\section*{Scale length of a double-gated layered channel: what moves it?}

\textbf{Model.} A five-layer WSe$_2$ channel lies between two Al$_2$O$_3$ layers, each 3 nm thick, with equipotential gates outside. One layer takes $c/2$, with $c=12.96$ \AA{} (compiled value, arXiv:1605.07067), so $t_{ch}=3.24$ nm. Assumed relative permittivities: channel in-plane $\epsilon_p=15$, out-of-plane $\epsilon_z=7$; isotropic oxide $\epsilon_{ox}=9$. All lengths $s$ below are results of this model.

\textbf{Question.} One change at a time, the rest fixed. How does the longest decay length $s$ respond to
(a) thinning from five layers to one;
(b) $t_{ox}$ lowered by 10\%;
(c) $\epsilon_{ox}$ raised by 10\%;
(d) $\epsilon_z$ raised by 10\%?

\subsection*{Result used}

Let $\varphi$ be the deviation from the long-channel potential. Mobile charge is neglected and fixed charge is unchanged, so $\varphi$ has no source, and $\varphi=0$ at the gates. With $x$ along the channel, $z=0$ at mid-channel and $r=\sqrt{\epsilon_p/\epsilon_z}$, the even modes are
\begin{equation}
\varphi=e^{-x/s}\times
\begin{cases}
\cos(rz/s), & |z|<t_{ch}/2,\\
C\sin\dfrac{t_{ch}/2+t_{ox}-|z|}{s}, & \text{oxide}.
\end{cases}
\end{equation}
Continuity of $\varphi$ and of $\epsilon\,\partial_z\varphi$ gives
\begin{equation}
\tan u\,\tan v=\frac{\epsilon_{ox}}{\sqrt{\epsilon_p\epsilon_z}},\qquad
u=\frac{t_{ox}}{s},\quad v=\frac{r\,t_{ch}}{2s}.
\end{equation}
As $1/s$ grows from 0, the left side rises from 0 to infinity before $u$ or $v$ passes $\pi/2$. This gives one root, the longest even mode. Odd modes need $\sqrt{\epsilon_p\epsilon_z}\cot v=-\epsilon_{ox}\cot u$, impossible for $0<u,v<\pi/2$, so they are shorter.

\subsection*{Reasoning}

\textbf{(a)} Thinner channel: $\tan v$ drops at given $s$, so $s$ must fall. But $u<\pi/2$ requires $s>2t_{ox}/\pi=1.910$ nm. For $t_{ch}\to0$ at fixed permittivities, $v\to0$ and $u\to\pi/2$; to first order
\begin{equation}
s\simeq\frac{2t_{ox}}{\pi}+\frac{\epsilon_p t_{ch}}{\pi\epsilon_{ox}} .
\end{equation}
The floor is set by the oxide thickness.

\textbf{(b)--(d)} Take the logarithmic differential of the mode condition, with $A=2u/\sin2u$ and $B=2v/\sin2v$:
\begin{equation}
\begin{split}
(A+B)\,d\ln s={}&A\,d\ln t_{ox}+B\,d\ln t_{ch}-d\ln\epsilon_{ox}\\
&+\tfrac{B+1}{2}\,d\ln\epsilon_p-\tfrac{B-1}{2}\,d\ln\epsilon_z .
\end{split}
\end{equation}
Since $\sin y<y$ for $y>0$, $A>1$ and $B>1$. Hence $s$ falls in all three cases. For equal small relative changes, thinning the oxide acts more strongly than raising $\epsilon_{ox}$, by the factor $A$.

\subsection*{Calculation}

The starting root is $s=3.564$ nm, with $A=1.69$ and $B=1.37$. Estimates: (a) from the first-order formula; (b)--(d) from power laws with exponents held at their starting values.

\begin{center}
\begin{tabular}{lccc}
Change & Estimate (nm) & Root (nm) & Change of root (\%)\\
\hline
(a) one layer & 2.254 & 2.252 & −36.8\\
(b) $t_{ox}$ lowered & 3.363 & 3.367 & −5.54\\
(c) $\epsilon_{ox}$ raised & 3.455 & 3.457 & −3.02\\
(d) $\epsilon_z$ raised & 3.544 & 3.545 & −0.547
\end{tabular}
\end{center}

All four signs are as predicted. Case (d) is the weakest because $(B-1)/2<1<A$ here. In case (a) the thickness falls fivefold, yet $s$ keeps 63.2\% of its starting value; the floor makes up 84.8\% of the monolayer's $s$.

Doubling $\epsilon_{ox}$ is compared with halving $t_{ox}$ in the plot of the root $s$ against $t_{ch}$, starting from $\epsilon_{ox}=9$ and $t_{ox}=3$ nm, with $\epsilon_p=15$ and $\epsilon_z=7$ held fixed. The higher permittivity makes $s$ rise more slowly with $t_{ch}$ but leaves the thin-channel floor at 1.910 nm, whereas the thinner oxide lowers the floor itself to 0.955 nm.

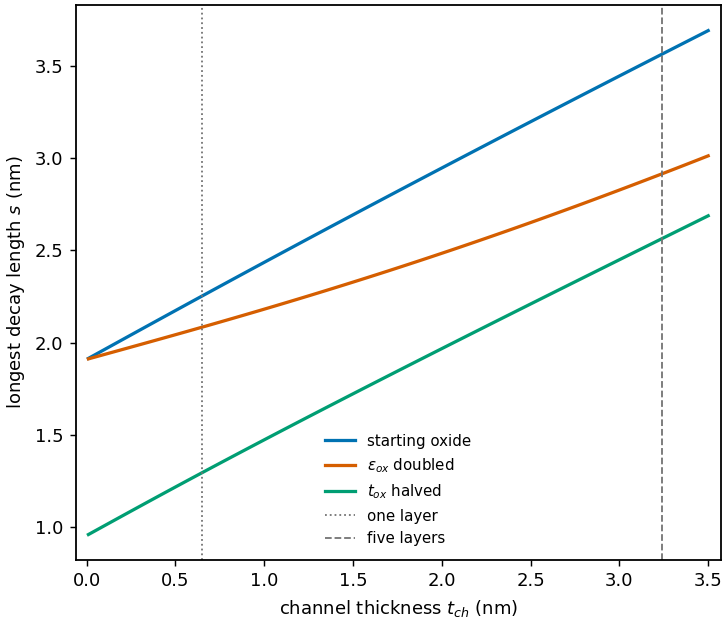

